# Norm conservation and the factor 4 in the density cutoff

An orbital cutoff $E_{\rm cut}$ fixes the density cutoff at $4E_{\rm cut}$ if the whole density is a sum of squared orbitals. Norm conservation supplies this premise. The text below derives the factor 4, drops norm conservation, and evaluates the resulting correction for a model rock-salt oxide at 70 Ry.

## Conventions

Formulas are in Hartree atomic units, where 1 Ry is half a hartree. The cell volume is $\Omega$, and the orbitals and the density are expanded as

$$
\psi_{n\mathbf k}(\mathbf r)=\frac{1}{\sqrt\Omega}\sum_{\mathbf G}c_{n\mathbf k}(\mathbf G)\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r},\qquad
n(\mathbf r)=\sum_{\mathbf G}n(\mathbf G)\,e^{i\mathbf G\cdot\mathbf r}.
$$

The basis keeps the plane waves with $|\mathbf k+\mathbf G|\le G_{\max}$, where $G_{\max}=\sqrt{2E_{\rm cut}}$. The k-point weights $w_{\mathbf k}$ sum to 1, and the occupations $f_{n\mathbf k}$ include spin.

## Where the assumption enters

A norm-conserving pseudo-orbital carries the same charge inside the core radius as the all-electron orbital it replaces. The valence density is then taken as

$$
n(\mathbf r)=\sum_{n\mathbf k}w_{\mathbf k}f_{n\mathbf k}|\psi_{n\mathbf k}(\mathbf r)|^2 ,
$$

and it integrates to the full number of valence electrons without any added charge. Inserting the expansion gives

$$
n(\mathbf G)=\frac1\Omega\sum_{n\mathbf k}w_{\mathbf k}f_{n\mathbf k}\sum_{\mathbf G'}c^*_{n\mathbf k}(\mathbf G')\,c_{n\mathbf k}(\mathbf G'+\mathbf G).
$$

A term contributes if both $\mathbf k+\mathbf G'$ and $\mathbf k+\mathbf G'+\mathbf G$ lie in the orbital sphere. Their difference is $\mathbf G$, so the triangle inequality gives $|\mathbf G|\le 2G_{\max}$ at every $\mathbf k$. Kinetic energy is quadratic in the wave vector, hence

$$
E_{\rm cut}^{\rm density}=\tfrac12(2G_{\max})^2=4E_{\rm cut}.
$$

The bound can be reached. Let $\mathbf k=0$ and let a reciprocal vector $\mathbf P$ lie on the cutoff sphere. For $\mathbf G=2\mathbf P$ the one allowed pair is $\mathbf G'=-\mathbf P$ and $\mathbf G'+\mathbf G=\mathbf P$. An orbital with both coefficients nonzero therefore contributes to the density at $|\mathbf G|=2G_{\max}$.

If the reciprocal vectors are dense enough to be counted by volume, the orbital sphere holds

$$
N_{\rm orb}=\frac{\Omega}{(2\pi)^3}\,\frac{4\pi}{3}G_{\max}^3=\frac{\Omega G_{\max}^3}{6\pi^2}
$$

vectors. Doubling the radius multiplies this number by 8.

## Dropping norm conservation

Now let the pseudo-orbitals carry too little charge near an atom, as the ultrasoft scheme permits. The missing charge is restored by an augmentation density:

$$
n(\mathbf r)=\tilde n(\mathbf r)+n_{\rm aug}(\mathbf r).
$$

Here $\tilde n$ is the sum of squared pseudo-orbitals, so $\tilde n(\mathbf G)=0$ for $|\mathbf G|>2G_{\max}$ still holds. The augmentation density is no product of two basis functions, and the triangle inequality sets no bound on it.

Take one augmented site per primitive cell, placed at the origin, with a deficit of $q$ electrons and a Gaussian shape of width $\sigma$:

$$
n_{\rm aug}(\mathbf r)=\sum_{\mathbf R}\frac{q}{(\pi\sigma^2)^{3/2}}\,e^{-|\mathbf r-\mathbf R|^2/\sigma^2},
\qquad
n_{\rm aug}(\mathbf G)=\frac q\Omega\,e^{-G^2\sigma^2/4}.
$$

The sum runs over the lattice vectors $\mathbf R$. Outside the density sphere this is the whole density:

$$
n(\mathbf G)=\frac q\Omega\,e^{-G^2\sigma^2/4},\qquad |\mathbf G|>2G_{\max}.
$$

This is the correction to the statement that $n(\mathbf G)$ vanishes there. It is linear in the deficit $q$ and returns to zero when norm conservation is restored.

## The energy lost by keeping the factor 4

The Hartree energy per cell is

$$
E_{\rm H}=\frac{\Omega}{2}\sum_{\mathbf G\ne0}\frac{4\pi}{G^2}|n(\mathbf G)|^2 .
$$

Each $\mathbf G$ contributes separately. Cutting the density at $2G_{\max}$ thus removes a sum that contains $n_{\rm aug}$ alone:

$$
\Delta E=\frac{2\pi q^2}{\Omega}\sum_{|\mathbf G|>2G_{\max}}\frac{e^{-G^2\sigma^2/2}}{G^2}.
$$

With dense reciprocal vectors, the sum becomes $\Omega/(2\pi)^3$ times an integral over $\mathbf G$. The angular part gives $4\pi$, and the factor $G^2$ of the volume element cancels the Coulomb denominator:

$$
\Delta E=\frac{q^2}{\pi}\int_{2G_{\max}}^{\infty}e^{-G^2\sigma^2/2}\,dG
=U\,\operatorname{erfc}\!\left(\sqrt2\,G_{\max}\sigma\right),\qquad
U=\frac{q^2}{\sqrt{2\pi}\,\sigma}.
$$

$U$ is the electrostatic self-energy of one Gaussian charge. The truncated calculation gives a Hartree energy that is too low by $\Delta E$.

This is a loss at fixed density. The ionic potential is assumed to have no components beyond $2G_{\max}$, so its interaction energy with the density loses nothing. The exchange-correlation energy is not part of this measure.

## A corrected density cutoff

Let $M$ be the new ratio of density cutoff to orbital cutoff, so that the density sphere has radius $\sqrt M\,G_{\max}$. Replacing $2G_{\max}$ by this radius in the integral gives the remaining loss

$$
\Delta E(M)=U\,\operatorname{erfc}\!\left(\frac{\sqrt M\,G_{\max}\sigma}{\sqrt2}\right).
$$

For a tolerance $\tau<U$, let $x$ solve $\operatorname{erfc}(x)=\tau/U$. Since $\tilde n$ alone already requires $M\ge4$, the ratio is

$$
M=\max\!\left(4,\ \frac{2x^2}{G_{\max}^2\sigma^2}\right).
$$

## Size in the model oxide

The model has the rock-salt structure of MgO and an assumed cubic lattice constant of 4.2 Å. Its primitive cell has a quarter of the cubic cell's volume. The augmented site has an assumed deficit of 0.3 electrons and an assumed width $\sigma$ of 0.10 Å. These parameters make the numbers results of the model, not of MgO itself.

1. **Orbital sphere.** The cutoff of 70 Ry gives $G_{\max}$ = 15.8 Å⁻¹. By volume, the orbital sphere holds 1236 vectors and the density sphere 9889.

2. **Density at the boundary.** With norm conservation the density cutoff is 280 Ry, and no density lies beyond it. Without it, the augmentation coefficient at $|\mathbf G|=2G_{\max}$ is $e^{-G_{\max}^2\sigma^2}$ = 0.0821 times its value at $\mathbf G=0$.

3. **Energy.** The self-energy $U$ is 5.17 eV. Keeping the factor 4 loses $\Delta E$ = 8.10 meV per primitive cell.

4. **New cutoff.** A tolerance of 0.1 meV per primitive cell requires $M$ = 7.30, or a density cutoff of 511 Ry. The number of density vectors grows by the factor $(M/4)^{3/2}$ = 2.47.

The width controls the result. The table repeats the calculation for two further assumed widths, with the same deficit, orbital cutoff and tolerance.

| $\sigma$ (Å) | $\Delta E$ at factor 4 (meV per cell) | Required $M$ |
|---|---:|---:|
| 0.08 | 73.8 | 11.7 |
| 0.10 | 8.10 | 7.30 |
| 0.12 | 0.637 | 4.97 |

A narrower augmentation charge raises both $U$ and the complementary error function, so the loss increases. At all three widths the loss at factor 4 exceeds the tolerance, and the density cutoff has to rise while the orbital cutoff stays at 70 Ry.

The plot below shows the remaining loss $\Delta E(M)$ for the three widths, with the deficit fixed at 0.3 electrons and the orbital cutoff at 70 Ry. Each curve starts from its loss at factor 4 and meets the tolerance of 0.1 meV per primitive cell at the required $M$. The narrower the augmentation charge, the more slowly the loss falls as the density cutoff rises.

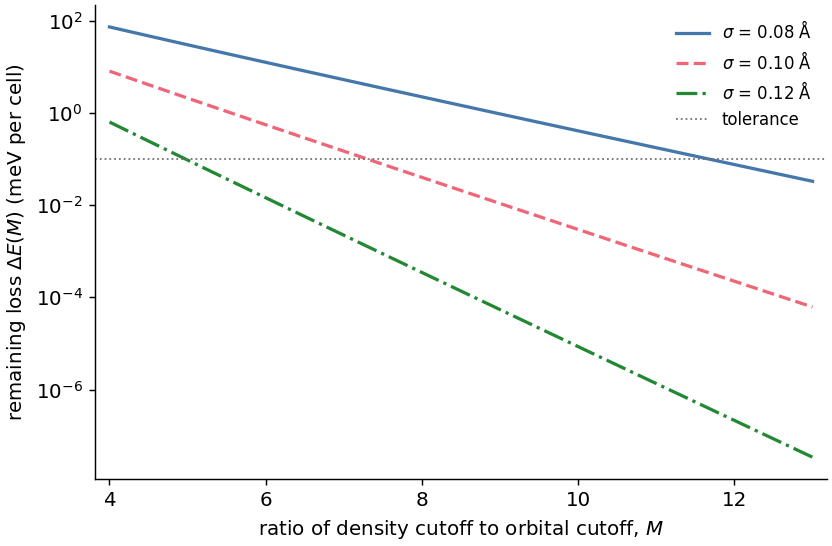

For an input file, this separates two settings. The orbital cutoff fixes the extent of $\tilde n$, and $4E_{\rm cut}$ contains all of it. For a given deficit and orbital cutoff, the augmentation width and the energy tolerance determine whether the density cutoff must be larger.